# Edge shear stress in a mismatched pair with a compliant bonding layer

Two crystals of different thermal expansion are joined by a bonding layer and then heated or cooled. We derive the shear stress in the layer along a strip, and its value at the ends.

## 1. Geometry and premises

The strip occupies $-L\le x\le L$, and $z$ points upward. Adherend 1 (the chip, thickness $h_1$) lies above adherend 2 (the substrate, thickness $h_2$). The bonding layer between them has thickness $t$ and shear modulus $G$. The mid-planes of the adherends are a distance

$$d=\frac{h_1+h_2}{2}+t$$

apart. Forces, moments and energies are per unit strip width. Tension is positive, and a prime means $\mathrm d/\mathrm dx$.

**Premises.**

1. All parts are linearly elastic, with uniform properties independent of temperature. Strains and slopes are small. The pair is flat and free of stress at the bonding temperature, from which it departs by a uniform $\Delta T$.
2. Each adherend is an Euler–Bernoulli beam: cross-sections stay plane and normal to the mid-plane. No stress acts in the width direction. $E_i$ and $\alpha_i$ are Young's modulus and the expansion coefficient along $x$.
3. The layer is a bed of shear springs attached to both adherends without slip. Its shear strain $\gamma$ is uniform through the thickness, and its stress is $\tau=G\gamma$. It carries no axial force and no bending moment.
4. The stack is rigid across its thickness: stress does not change $h_1$, $h_2$ or $t$. Both adherends therefore share one deflection $w(x)$. The normal forces that enforce this constraint do no work.
5. No external load acts, and the ends are free.

A spring bed imposes no traction condition on its own end faces. The **edge stress** is defined as $\tau_{\mathrm e}=|\tau(\pm L)|$.

The **mismatch strain** is

$$\varepsilon=\Delta\alpha\,\Delta T,\qquad \Delta\alpha=\alpha_1-\alpha_2 .$$

It is positive when the free chip would lengthen relative to the free substrate.

## 2. Strains and stresses

**Adherends.** Let $u_i(x)$ be the axial displacement of mid-plane $i$, $\zeta_i$ the height above that plane, and $\varphi=w'$ the slope. By premise 2 the axial displacement at height $\zeta_i$ is $u_i-\zeta_i\varphi$. Hooke's law acts on the strain less its thermal part:

$$\sigma_i=E_i\left(u_i'-\alpha_i\Delta T-\zeta_i\varphi'\right). \tag{1}$$

Integrate over $-h_i/2\le\zeta_i\le h_i/2$. The term odd in $\zeta_i$ drops out, leaving the axial force

$$N_i=A_i\left(u_i'-\alpha_i\Delta T\right),\qquad A_i=E_ih_i . \tag{2}$$

The cross term drops out of the elastic energy per unit length in the same way:

$$\int\frac{\sigma_i^2}{2E_i}\,\mathrm d\zeta_i=\frac{N_i^2}{2A_i}+\frac{D_i}{2}\varphi'^2,\qquad D_i=\frac{E_ih_i^3}{12}.$$

The curvature $\varphi'$ is common to both adherends, so their bending stiffnesses add: $D=D_1+D_2$.

**Layer.** Its upper face moves with the bottom of the chip ($\zeta_1=-h_1/2$), by $u_1+h_1\varphi/2$. Its lower face moves with the top of the substrate ($\zeta_2=h_2/2$), by $u_2-h_2\varphi/2$. The engineering shear strain is the $z$-gradient of the axial displacement plus the $x$-gradient of the deflection:

$$\gamma=\frac{u_1-u_2+\tfrac12(h_1+h_2)\varphi}{t}+\varphi=\frac{u_1-u_2+d\,\varphi}{t}. \tag{3}$$

A rigid rotation of the stack has $u_1-u_2=-d\,\varphi$ and gives $\gamma=0$, as it must.

## 3. Equilibrium

With no external load, the potential energy is the elastic energy:

$$\Pi=\int_{-L}^{L}\left[\frac{N_1^2}{2A_1}+\frac{N_2^2}{2A_2}+\frac{D}{2}\varphi'^2+\frac{Gt}{2}\gamma^2\right]\mathrm dx .$$

By the principle of minimum potential energy, $\delta\Pi=0$ for arbitrary variations of $u_1$, $u_2$ and $\varphi$ at fixed $\Delta T$. From (2), $\delta N_i=A_i\,\delta u_i'$. From (3), $t\,\delta\gamma=\delta u_1-\delta u_2+d\,\delta\varphi$. Hence

$$\delta\Pi=\int_{-L}^{L}\Big[N_1\,\delta u_1'+N_2\,\delta u_2'+D\varphi'\,\delta\varphi'+\tau\,(\delta u_1-\delta u_2+d\,\delta\varphi)\Big]\mathrm dx .$$

Integrate the first three terms by parts:

$$\begin{aligned}\delta\Pi={}&\Big[N_1\,\delta u_1+N_2\,\delta u_2+D\varphi'\,\delta\varphi\Big]_{-L}^{L}\\&+\int_{-L}^{L}\Big[(\tau-N_1')\,\delta u_1-(\tau+N_2')\,\delta u_2+(\tau d-D\varphi'')\,\delta\varphi\Big]\mathrm dx .\end{aligned}$$

The variations are independent, so each coefficient in the integrand vanishes:

$$N_1'=\tau,\qquad N_2'=-\tau,\qquad D\varphi''=\tau d . \tag{4}$$

The ends are free, so the boundary terms vanish separately:

$$N_1=N_2=0,\qquad \varphi'=0\qquad\text{at }x=\pm L . \tag{5}$$

By (4), both $N_1+N_2$ and $D\varphi'-N_1d$ have zero derivative. By (5), both are zero at the ends, hence along the whole strip. Writing $N=N_1$,

$$N_2=-N,\qquad \varphi'=\frac{Nd}{D},\qquad \tau=N'. \tag{6}$$

The two axial forces form a couple of arm $d$, which the bending moment $D\varphi'$ balances. One unknown function, $N(x)$, remains.

## 4. The shear-lag equation

Multiply (3) by $G$ and differentiate:

$$\tau'=\frac Gt\left(u_1'-u_2'+d\,\varphi'\right).$$

Equations (2) and (6) give the three terms in the bracket:

$$u_1'=\frac{N}{A_1}+\alpha_1\Delta T,\qquad u_2'=-\frac{N}{A_2}+\alpha_2\Delta T,\qquad d\,\varphi'=\frac{d^2}{D}N .$$

The bracket is therefore $\varepsilon+CN$, with the **combined compliance**

$$C=\frac1{E_1h_1}+\frac1{E_2h_2}+\frac{12\,d^2}{E_1h_1^3+E_2h_2^3}. \tag{7}$$

The first two terms come from stretching and the third from bending. $C$ has the dimension of length per force. With $\tau=N'$,

$$N''-k^2N=\frac{G\varepsilon}{t},\qquad k^2=\frac{GC}{t},\qquad N(\pm L)=0 . \tag{8}$$

Every term of $C$ is positive, so $k$ is real; take $k>0$. Its inverse is the **transfer length**.

## 5. Solution and edge stress

The constant $-G\varepsilon/(tk^2)=-\varepsilon/C$ is a particular solution of (8). The general solution is

$$N=-\frac{\varepsilon}{C}+a\cosh kx+b\sinh kx .$$

The difference of the two end conditions gives $b\sinh kL=0$, so $b=0$. Their sum gives $a=\varepsilon/(C\cosh kL)$. Both constants are fixed, and the solution is unique:

$$N(x)=-\frac{\varepsilon}{C}\left(1-\frac{\cosh kx}{\cosh kL}\right). \tag{9}$$

Differentiate, and use $k/C=G/(tk)$:

$$\tau(x)=\frac{G\varepsilon}{tk}\,\frac{\sinh kx}{\cosh kL}. \tag{10}$$

For $\varepsilon>0$ the chip carries a compressive force and the substrate a tensile one. By (6), $w''<0$ between the ends: the strip is convex on the chip side.

The shear stress is odd in $x$ and vanishes at the centre. Since $\sinh$ is increasing, $|\tau|$ is greatest at the ends. Under premises 1–5, for any $kL$,

$$\boxed{\;\tau_{\mathrm e}=\frac{G\,|\Delta\alpha\,\Delta T|}{t\,k}\,\tanh kL,\qquad k^2=\frac{GC}{t}\;} \tag{11}$$

with $C$ given by (7).

## 6. Consequences

**Short strip.** For $kL\to0$, $\tanh kL/(kL)\to1$ and

$$\tau_{\mathrm e}\simeq\frac{G|\varepsilon|L}{t}.$$

The compliance has cancelled. The layer takes up the whole free mismatch displacement $\varepsilon L$ as shear.

**Long strip.** For $kL\to\infty$, $\tanh kL\to1$ and the edge stress tends to

$$\tau_\infty=\frac{G|\varepsilon|}{tk}=|\varepsilon|\sqrt{\frac{G}{tC}} . \tag{12}$$

This value is independent of $L$. It bounds $\tau_{\mathrm e}$ from above, with relative difference $1-\tanh kL=2/(e^{2kL}+1)$. At fixed $C$, halving $\tau_\infty$ takes a fourfold increase of $t/G$.

At a distance $\xi=L-x$ from the end, (10) gives

$$\frac{\tau(x)}{\tau(L)}=e^{-k\xi}\,\frac{1-e^{-2k(L-\xi)}}{1-e^{-2kL}} .$$

In a long strip the stress therefore decays inward from each end as $e^{-k\xi}$.

**Transferred force.** From $\tau=N'$ and (9),

$$\int_0^L\tau\,\mathrm dx=-N(0)=\frac{\varepsilon}{C}\left(1-\frac1{\cosh kL}\right).$$

For a long strip this tends to $\varepsilon/C$, which does not contain $G$. A softer layer lowers the peak by spreading the same force over a greater length.

**Bow.** By (6) and (9), the curvature at the centre of a long strip is $-\varepsilon d/(CD)$. Fix the rigid rotation by $\varphi(0)=0$ and integrate $\varphi'=Nd/D$ to obtain the end slope:

$$\varphi(L)=-\frac{\varepsilon d}{CD}\left(L-\frac{\tanh kL}{k}\right). \tag{13}$$

**Pair held flat.** Let a frictionless support impose $\varphi=0$, in place of free bending under premise 5. The equation for $\varphi$ leaves (4), and the term $d\,\varphi'$ leaves the bracket of Section 4. Equation (11) then holds with $C$ replaced by

$$C_0=\frac1{A_1}+\frac1{A_2}.$$

By (12), the long-strip stress rises by the factor $\sqrt{C/C_0}$. For adherends of equal modulus $E$ and thickness $h$, with $t/h\to0$, we have $C_0=2/(Eh)$ and $C=8/(Eh)$, and the factor is 2.

## 7. Shear energy of the adherends

Premise 2 gives the adherends no shear strain. We now assign them finite shear moduli $G_i$ in the $xz$-plane and compute the energy that this premise leaves out.

By (1), (2) and (6), the axial stresses are

$$\sigma_1=N\left(\frac1{h_1}-\frac{E_1d\,\zeta_1}{D}\right),\qquad \sigma_2=-N\left(\frac1{h_2}+\frac{E_2d\,\zeta_2}{D}\right). \tag{14}$$

Let $s$ run from 0 at the outer face of an adherend to 1 at its bonded face. Thus $s=\tfrac12-\zeta_1/h_1$ in the chip and $s=\tfrac12+\zeta_2/h_2$ in the substrate. With $N'=\tau$, local equilibrium $\partial\sigma_i/\partial x+\partial\sigma_{xz}/\partial z=0$ takes the same form in both:

$$\frac{\partial\sigma_{xz}}{\partial s}=\tau\left[1-6\beta_i(1-2s)\right],\qquad \beta_i=\frac{d\,D_i}{h_iD}.$$

Integrate from the outer face, where $\sigma_{xz}=0$:

$$\sigma_{xz}=\tau\left[s-6\beta_i\,s(1-s)\right]. \tag{15}$$

This equals $\tau$ at the bonded face. The transverse force on a whole section is $\tau\left[t+\sum_ih_i\left(\tfrac12-\beta_i\right)\right]=0$, as premise 5 requires.

Square (15) and integrate over $s$. The shear energy of the adherends per unit length is $\eta$ times that of the layer, $t\tau^2/(2G)$, where

$$\eta=\frac Gt\sum_{i=1}^{2}\frac{h_i}{G_i}\left(\frac13-\beta_i+\frac65\beta_i^2\right). \tag{16}$$

To include this energy, apply the principle of minimum complementary energy to the family of stress fields (14) and (15), with $N(\pm L)=0$. The axial stresses store $CN^2/2$ per unit length. The thermal strains contribute $(N_1\alpha_1+N_2\alpha_2)\Delta T=\varepsilon N$. The constraint forces of premise 4 store nothing. The functional is

$$\Pi^*=\int_{-L}^{L}\left[\frac{C}{2}N^2+(1+\eta)\frac{t}{2G}N'^2+\varepsilon N\right]\mathrm dx .$$

Its Euler–Lagrange equation is $(1+\eta)(t/G)N''=CN+\varepsilon$, which is (8) with $G$ replaced by $G/(1+\eta)$. Within this family the edge stress is therefore

$$\tau_{\mathrm e}^*=\frac{|\varepsilon|}{C}\,k^*\tanh k^*L,\qquad k^*=\frac{k}{\sqrt{1+\eta}} . \tag{17}$$

Equation (11) is the limit $\eta\to0$. For $k^*L\to\infty$, $\tau_{\mathrm e}^*=\tau_\infty/\sqrt{1+\eta}$.

## 8. Illustration: a model lithium niobate chip on silicon

Take a thinned chip with $h_1$ = 10 µm, an interlayer with $t$ = 3 µm and thinned silicon with $h_2$ = 50 µm. The half-length is $L$ = 1 mm. The pair is bonded at 293 K and warmed by $\Delta T$ = 100 K.

**Chip and interlayer.** A model solid stands for lithium niobate, with assumed values $E_1$ = 200 GPa, $G_1$ = 70 GPa and $\alpha_1$ = 15 ppm/K. A model layer stands for silica, with an assumed $G$ = 30 GPa. The results below are those of this model.

**Silicon.** The compiled stiffnesses are $c_{11}$ = 165.64 GPa, $c_{12}$ = 63.94 GPa and $c_{44}$ = 79.51 GPa (Oses 2018). The compiled expansion coefficient at 293 K is $\alpha_2$ = 2.6 ppm/K (Kaye and Laby Online), held constant by premise 1.

Put $x$ along $[100]$ and $z$ along $[001]$, so that $G_2=c_{44}$. Under uniaxial stress along $x$, each lateral strain is $-c_{12}/(c_{11}+c_{12})$ times the axial strain. Hence

$$E_2=c_{11}-\frac{2c_{12}^2}{c_{11}+c_{12}} .$$

| Quantity | Value |
|---|---|
| Silicon modulus $E_2$ | 130 GPa |
| Mismatch strain $\varepsilon$ | 0.00124 |
| Lever arm $d$ | 33 µm |
| Chip stretching, $1/A_1$ | 5.00 × 10⁻⁷ m/N |
| Substrate stretching, $1/A_2$ | 1.54 × 10⁻⁷ m/N |
| Bending, $d^2/D$ | 7.94 × 10⁻⁷ m/N |
| Combined compliance $C$ | 1.45 × 10⁻⁶ m/N |
| Transfer length $1/k$ | 8.31 µm |
| $kL$ | 120 |

At this $kL$, (11) and (12) agree to the figures shown. The mean axial stress at the centre of the chip is $N(0)/h_1$ = −85.6 MPa, a compression. The end slope (13) has magnitude 0.020.

Under premises 1–5, equation (11) gives the edge shear stress

**$\tau_{\mathrm e}$ = 103 MPa.**

Holding the same pair flat raises it to 153 MPa.

For the freely bending pair, (16) gives $\eta$ = 1.63. Since $\eta>1$, the shear energy of the adherends that premise 2 leaves out exceeds that of the layer. Including it through (17) lengthens the transfer length to 13.5 µm and lowers the edge stress to $\tau_{\mathrm e}^*$ = 63.6 MPa.

The two stress profiles of the freely bending pair, plotted against the distance $\xi$ from the end for $L$ = 1 mm and $\Delta T$ = 100 K, cross at $\xi$ = 10.5 µm. Both transfer the same force, $\varepsilon/C$ = 856 N/m, so the shear of the adherends lowers the peak only by spreading that force over a greater length. The pair held flat transfers the larger force $\varepsilon/C_0$ = 1900 N/m, and its curve lies above both.

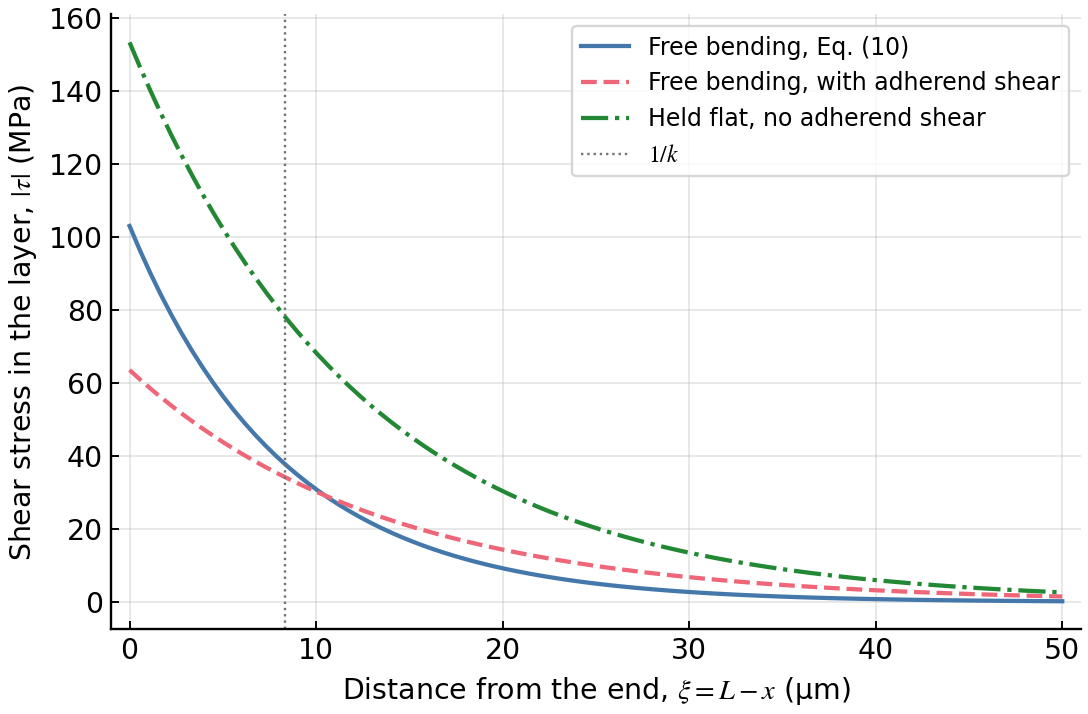

